CONSUMED-THICKNESS AND VOLUME-EXPANSION RATIO OF A THERMAL FILM

1. Statement

A planar substrate reacts with a gas and its surface layer turns into a film. Let t_c be the thickness of substrate consumed and t_f the thickness of the film formed from it. If the film keeps the lateral dimensions of the layer it replaces and retains every host atom of that layer, then

r ≡ t_c/t_f = (M_s/ρ_s)/(M_f/ρ_f). (1)

Here ρ_s and ρ_f are the mass densities of substrate and film, and M_s and M_f are their masses per retained host atom. The volume of the film divided by the volume of the consumed layer is

Ω ≡ V_f/V_s = t_f/t_c = 1/r. (2)

Relative to the original substrate surface, the interface between film and substrate lies deeper by r t_f, and the outer surface of the film lies higher by (1 − r) t_f.

For Si3N4 grown on silicon and counted per Si atom, M_s = m_Si and M_f = m_Si + (4/3) m_N, so that

r = (ρ_f/ρ_s) · 3m_Si/(3m_Si + 4m_N). (3)

2. Conventions and premises

The host atom is the species of the substrate that is counted through the reaction. It is Si for a silicon substrate, Ge for germanium, and Si for silicon carbide whose carbon leaves as gas.

M_s is the mass of substrate that contains one host atom. For silicon it is m_Si; for SiC it is m_Si + m_C, because each counted Si atom brings one C atom with it into the consumed mass. M_f is the mass of film that contains one host atom. If the film holds p_j atoms of another element j per host atom, then

M_f = m_host + Σ_j p_j m_j. (4)

For Si3N4, p_N = 4/3. The mass of a whole formula unit, 3m_Si + 4m_N, contains three host atoms and has to be divided by three before it enters equation (1).

The volumes per host atom are

v_s = M_s/ρ_s and v_f = M_f/ρ_f. (5)

The premises are these.

P1. Planar geometry. The consumed layer and the film are slabs of uniform thickness, so that each volume is footprint area times thickness.

P2. Lateral constraint. The film has the same footprint area A as the layer it replaces.

P3. Retention. Every host atom of the consumed layer is found in the film, and the film has no host atoms from another source.

P4. Uniformity. Density and composition are uniform in the consumed layer and in the film. Section 6 relaxes this premise for the density of the film.

P5. Common state. Thicknesses and densities refer to one temperature. The density ρ_f is that of the film in place, with whatever strain it carries, and is its mass divided by its outer volume, pores included.

3. Proof of the thickness ratio

Step 1: host atoms in the consumed layer. By P1 the layer has the volume A t_c, and by P4 its mass is ρ_s A t_c. Each host atom accounts for the mass M_s. The number of host atoms is therefore

N_s = ρ_s A t_c/M_s = A t_c/v_s. (6)

Step 2: host atoms in the film. By P1 and P2 the film has the volume A t_f, with the same A. Its mass is ρ_f A t_f, and each host atom accounts for the mass M_f. Hence

N_f = ρ_f A t_f/M_f = A t_f/v_f. (7)

Step 3: conservation. By P3, N_s = N_f. Equating (6) and (7) and dividing by A gives

t_c/v_s = t_f/v_f ≡ σ, (8)

where σ is the number of host atoms per unit area that have passed from substrate to film.

Step 4: solution. Multiplying (8) by v_s and dividing by t_f gives

t_c/t_f = v_s/v_f = (M_s/ρ_s)/(M_f/ρ_f),

which is equation (1). Inserting M_s = m_Si and M_f = (3m_Si + 4m_N)/3 gives equation (3).

Step 5: volume ratio. With equal footprints, V_f/V_s = A t_f/(A t_c) = t_f/t_c. This is the reciprocal of r and proves equation (2). The whole change of volume appears as a change of thickness because the other two dimensions are held.

4. Positions of the two surfaces

Measure the depth x from the original substrate surface, positive into the substrate. The substrate has been consumed down to x = t_c, so the interface lies at

x_interface = t_c = r t_f. (9)

The film extends from there over its thickness t_f towards the gas. Its outer surface lies at

x_outer = t_c − t_f = −(1 − r) t_f. (10)

The outer surface stands above the original level if r < 1, which by (1) means v_f > v_s: the film needs more volume per host atom than the substrate did. From (8), the height of the outer surface above the original level is also

h = t_f − t_c = σ(v_f − v_s). (11)

Equations (9) and (10) permit r to be found from two heights. Let a neighbouring area of the substrate be masked, so that its surface stays at the original level. The film surface stands higher than this reference by h. If the film is then removed without removal of further substrate, the bare surface lies lower than the reference by d = t_c. Since h + d = t_f,

r = d/(h + d). (12)

Solving (1) for the film density and inserting (12) gives

ρ_f = ρ_s (M_f/M_s) d/(h + d). (13)

Thus the two heights, the substrate density and the composition fix the density of the film.

5. Mass gained by the sample

The mass per unit area changes by the mass of the film minus that of the consumed layer. With ρ_f t_f = σM_f and ρ_s t_c = σM_s, both from (5) and (8),

Δm/A = ρ_f t_f − ρ_s t_c = σ(M_f − M_s). (14)

For an elemental substrate M_s = m_host, and (4) turns the bracket into Σ_j p_j m_j. The gain is then the mass of the atoms taken up from the gas. For Si3N4 on silicon,

Δm/A = (4/3) m_N σ = (4/3) m_N t_f/v_f. (15)

6. What each premise contributes

Density that varies with depth. Let the film composition be uniform while its density ρ_f(z) depends on the distance z from the outer surface. Step 2 then becomes a sum over thin slabs,

N_f/A = (1/M_f) ∫₀^{t_f} ρ_f(z) dz = ⟨ρ_f⟩ t_f/M_f,

where ⟨ρ_f⟩ is the average over the thickness. The other steps are unchanged, so equation (1) holds with ⟨ρ_f⟩ in place of ρ_f. For a linear profile ρ_f(z) = ρ_0(1 + g z/t_f), the average is ρ_0(1 + g/2).

Lateral expansion. Suppose that both lateral dimensions of the film are larger than those of the consumed layer by a factor λ. The footprint of the film is λ²A, and conservation reads A t_c/v_s = λ²A t_f/v_f. Hence

t_c/t_f = λ² v_s/v_f and t_f/t_c = Ω_v/λ², with Ω_v = v_f/v_s. (16)

The volume ratio remains λ²t_f/t_c = Ω_v. It follows from atom conservation and the densities, whatever the shape change. The thickness ratio does depend on the shape change, and λ = 1 returns (1). If instead all three dimensions grew by the same factor, that factor would satisfy λ³ = Ω_v, and the thickness would grow by Ω_v^(1/3) instead of Ω_v.

Loss of host atoms. Suppose that a fraction q of the host atoms leaving the substrate enters the film, while the rest leaves the sample. Then q t_c/v_s = t_f/v_f, and

t_c/t_f = (1/q) v_s/v_f. (17)

For q < 1 more substrate is consumed per unit film thickness than with full retention. The outer surface now lies at x = [v_s/(q v_f) − 1] t_f. It stays at the original level when q = v_s/v_f, and it sinks below that level when q is smaller.

The outer surface of the film crosses the original substrate level at q = v_s/v_f = 0.783 and lies below it for smaller q, while the interface stays one film thickness deeper throughout. The curves give the heights −x of these two surfaces against q for Si3N4 on silicon, with the film thickness fixed at t_f = 10 nm and the assumed densities ρ_s = 2.3 g/cm³ and ρ_f = 3.0 g/cm³ of Section 8.

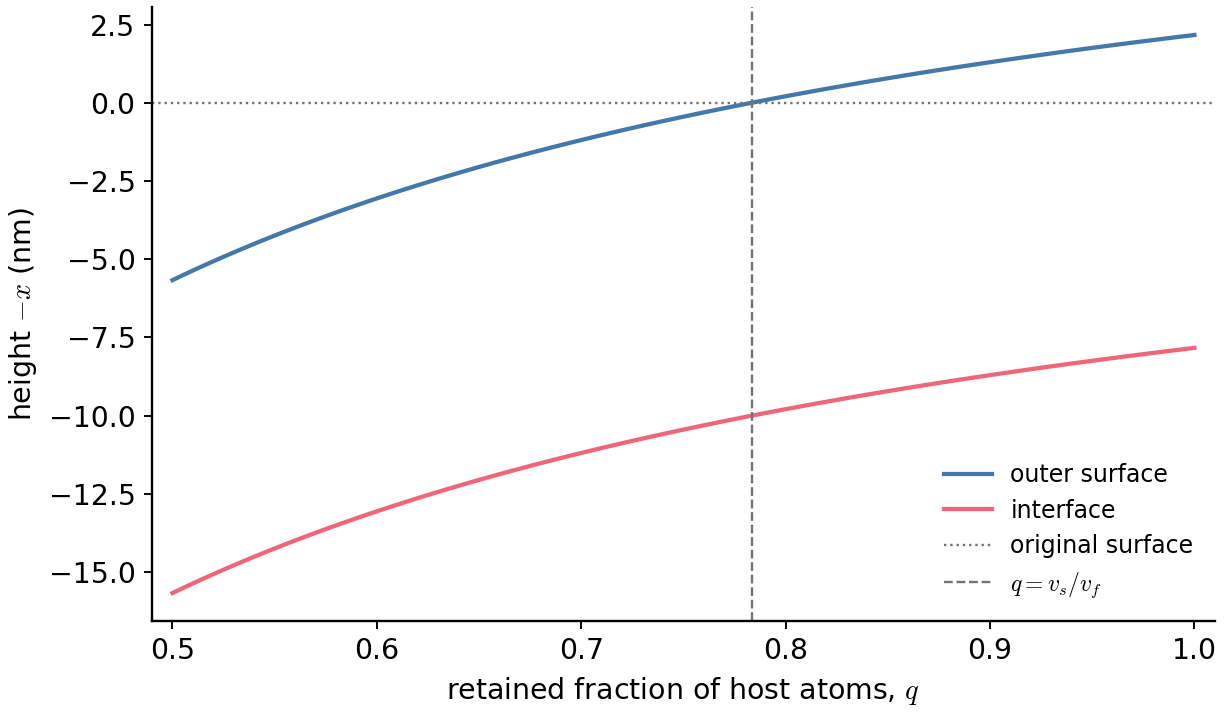

Host atoms from another source. Suppose that a film of thickness t_0 was deposited before the reaction, with the same v_f as the film grown later and with host atoms that did not come from the substrate. If these atoms also stay in the film, its host atoms per unit area are t_0/v_f + t_c/v_s, and this sum equals t_f/v_f. Therefore

t_c = (v_s/v_f)(t_f − t_0). (18)

The ratio (1) then applies to the increase in film thickness. The same holds for two successive stages of one thermal growth: subtracting t_c = r t_f at the earlier stage from the same relation at the later one gives Δt_c = r Δt_f, provided that r is the same at both stages.

7. Sensitivity to density and composition

The logarithm of (1) is

ln r = ln M_s − ln ρ_s − ln M_f + ln ρ_f.

At fixed masses per host atom, its differential is

dr/r = dρ_f/ρ_f − dρ_s/ρ_s. (19)

To first order, a given relative error in either density thus produces an equal relative error in r, with the sign shown. Because Ω = 1/r, the relative error in Ω has the opposite sign.

For a nitride with p nitrogen atoms per silicon atom, M_f = m_Si + p m_N. At fixed densities,

(1/r) ∂r/∂p = −m_N/M_f. (20)

More nitrogen per silicon atom at the same film density means fewer silicon atoms per unit volume of film, and hence less silicon consumed per unit thickness.

8. Numerical illustration: Si3N4 on silicon, counted per Si atom

Consider a model film of composition Si3N4 and thickness t_f = 10 nm, grown on silicon under premises P1 to P5. The atomic masses are m_Si = 28.085 amu and m_N = 14.007 amu. The densities are assumed parameters of the model: ρ_s = 2.3 g/cm³ for the substrate and ρ_f = 3.0 g/cm³ for the film. The numerical results below therefore belong to this model.

Masses per Si atom. For the substrate M_s = 28.085 amu. For the film M_f = m_Si + (4/3) m_N = 46.761 amu.

Volumes per Si atom. Equation (5) gives v_s = 20.28 Å³ and v_f = 25.88 Å³.

Ratios. Equations (1) and (2) give

r = v_s/v_f = 0.783 and Ω = 1/r = 1.28.

Thicknesses. The consumed silicon has the thickness t_c = r t_f = 7.83 nm. The outer surface stands h = (1 − r) t_f = 2.17 nm above the original silicon surface. More than half of the film thickness lies below the original surface, since r exceeds 1/2.

Atoms and mass. The silicon transferred to the film amounts to σ = t_f/v_f = 3.86 × 10¹⁶ atoms per cm². By (15) the sample gains Δm/A = 1.20 × 10⁻⁶ g/cm² of nitrogen. The difference ρ_f t_f − ρ_s t_c gives the same value, 1.20 × 10⁻⁶ g/cm², which confirms the mass balance for the calculated thickness of consumed silicon.